SOLUTION KEY: WORK OF ADHESION OF AN UNCURED UNDERFILL ON POLYIMIDE

Question

A drop of uncured epoxy underfill rests at equilibrium on a polyimide passivation layer. Find the work of adhesion W per unit area for reversible, isothermal separation of liquid and solid, when the exposed solid ends in equilibrium with the vapour of the liquid.

Model and data

The underfill is modelled as a one-component liquid without filler, and the polyimide as a rigid, flat, uniform solid that takes up no liquid. Gravity, line tension and the effect of drop curvature on vapour pressure are left out. The vapour is ideal and at its saturation pressure. All values below describe this model; none is a measured property of a commercial underfill or polyimide.

Temperature, given: T = 298 K
Contact angle, measured through the liquid, given: θ = 35°
Liquid-vapour surface energy, assumed: γ_LV = 45 mJ/m²
Surface energy of the bare solid in vacuum, assumed: γ_S0 = 50 mJ/m²
Adsorbed amount at full coverage, assumed: Γm = 3 × 10⁻⁶ mol/m²
Langmuir constant, assumed: b = 3

The adsorbed amount per area follows the Langmuir isotherm Γ = Γm b x/(1 + b x), where x = p/p_sat is the relative pressure. The energies γ_SV and γ_SL belong to the solid in equilibrium with the vapour and to the solid-liquid interface. Each γ is the reversible work of forming unit area at fixed temperature and chemical potential of the vapour.

1. ATTEMPT (WRONG)

This attempt contains an error, and its final answer is wrong.

Step 1. Adsorption lowers the surface energy of the solid by
π_e = RTΓm ln(1 + b) = 10.3 mJ/m²,
so that γ_SV = γ_S0 − π_e = 39.7 mJ/m².

Step 2. Young's equation gives the interface energy:
γ_SL = γ_SV − γ_LV cos θ = 2.83 mJ/m².

Step 3. Separation removes the solid-liquid interface and creates a liquid surface and a solid surface. The solid surface is freshly exposed, so its vacuum energy is used:
W = γ_S0 + γ_LV − γ_SL.

Step 4. The numbers give W = 92.2 mJ/m². (Wrong answer.)

2. THE SYMPTOM

Separating a column of the liquid from itself creates two liquid surfaces and costs 2γ_LV = 90 mJ/m². The attempt has found a larger work for separating the liquid from the solid.

This contradicts the resting drop. For a solid in equilibrium with the vapour, replacing unit area of its surface by a liquid film changes the energy by
γ_SL + γ_LV − γ_SV = 2γ_LV − W.
With the attempted W this change is negative, so the liquid would lower its energy by spreading. Young's equation says the same: substituting γ_SV − γ_SL = W − γ_LV gives
cos θ = W/γ_LV − 1 = 1.048,
which exceeds 1. No real angle has this cosine, whereas the given angle has cos θ = 0.8192.

3. THE FAULTY LINE

The fault is in Step 3: W = γ_S0 + γ_LV − γ_SL.

The question specifies a final solid surface in equilibrium with the vapour. Its energy is γ_SV, which Step 1 had already found. Fresh exposure describes the start of adsorption, not the specified final state.

Using γ_S0 in Step 2 as well would have hidden the mistake. The interface energy would then have been γ_S0 − γ_LV cos θ, too high by π_e, and the two errors would have cancelled in W. A correct W therefore does not prove that the solid's surface energy was chosen correctly.

4. MENDED DERIVATION

(a) Lowering of the solid's surface energy

At constant temperature the Gibbs adsorption equation reads dγ = −Γ dμ. For an ideal vapour dμ = RT dx/x. Integration from the bare solid at x = 0 to saturation at x = 1 gives

γ_S0 − γ_SV = RT ∫₀¹ Γ dx/x
= RTΓm ∫₀¹ b dx/(1 + b x)
= RTΓm ln(1 + b) = π_e.

Step 1 of the attempt is therefore correct.

(b) Young's equation

The drop is a spherical cap of radius r. With q = cos θ its volume and areas are

V = πr³(2 + q)(1 − q)²/3,
A_LV = 2πr²(1 − q),
A_SL = πr²(1 − q²).

Wetting an area A_SL replaces solid-vapour surface by solid-liquid interface. Apart from a constant, the energy is

F = γ_LV A_LV − (γ_SV − γ_SL) A_SL.

At fixed V, logarithmic differentiation of the volume gives

(1/r) dr/dq = (1 + q)/[(1 − q)(2 + q)].

Inserting this in the derivatives of the areas gives

dA_LV/dq = 2πr² q/(2 + q),
dA_SL/dq = 2πr²/(2 + q).

Hence

dF/dq = [2πr²/(2 + q)] [γ_LV q − (γ_SV − γ_SL)].

The factor before the second bracket is positive. For a partially wetting drop, the second bracket changes from negative to positive as q increases through its zero, which is therefore the minimum of F:

γ_SV − γ_SL = γ_LV cos θ.

The solid energy in this equation is γ_SV, because the solid beside the drop is covered by its equilibrium adsorbed layer.

(c) Work of adhesion

Per unit area, separation creates one liquid-vapour surface and one solid-vapour surface and removes one solid-liquid interface. Dupré's balance is

W = γ_SV + γ_LV − γ_SL.

Inserting Young's equation gives the Young-Dupré result:

W = γ_LV (1 + cos θ).

Both solid energies have dropped out, so the contact angle and the liquid's surface energy suffice.

(d) Number

W = 45 mJ/m² × (1 + 0.8192) = 81.9 mJ/m².

CORRECT ANSWER: W = 81.9 mJ/m².

Check: Dupré's balance with the separate energies gives 39.7 + 45 − 2.83 = 81.9 mJ/m². The result lies below 2γ_LV, as a finite contact angle requires.

5. SIZE OF THE ERROR

Subtracting the correct balance from the faulty one leaves

W_wrong − W = γ_S0 − γ_SV = π_e = RTΓm ln(1 + b).

For this model of underfill on polyimide the error is 10.3 mJ/m², or 12.6 % of the correct work. The attempted answer is too high.

The impossible cosine appears when W_wrong exceeds 2γ_LV, which means

π_e > γ_LV (1 − cos θ).

Here the right-hand side is 8.14 mJ/m², and the condition is met. With a smaller π_e the cosine could be a possible one, but it would still differ from the given cosine by π_e/γ_LV. Comparing the returned angle with the given angle thus detects the slip for any nonzero π_e.

The faulty work climbs away from the level line of the correct work as b grows, and it passes 2γ_LV only at b = 1.99; below that value it is still too high, but its cosine is possible. Both works are plotted against the Langmuir constant b, with T = 298 K, θ = 35°, γ_LV = 45 mJ/m², γ_S0 = 50 mJ/m² and Γm = 3 × 10⁻⁶ mol/m² held fixed.

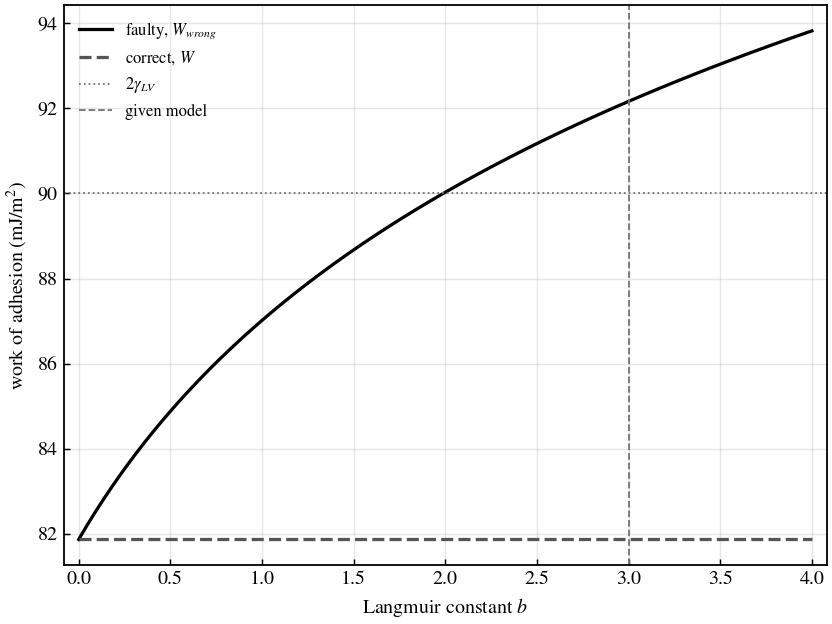

The faulty expression does answer another question: it is the work when the solid is left bare. Letting vapour then adsorb reversibly lowers the solid's energy by π_e and restores the work asked for here:

W_bare − π_e = γ_LV (1 + cos θ).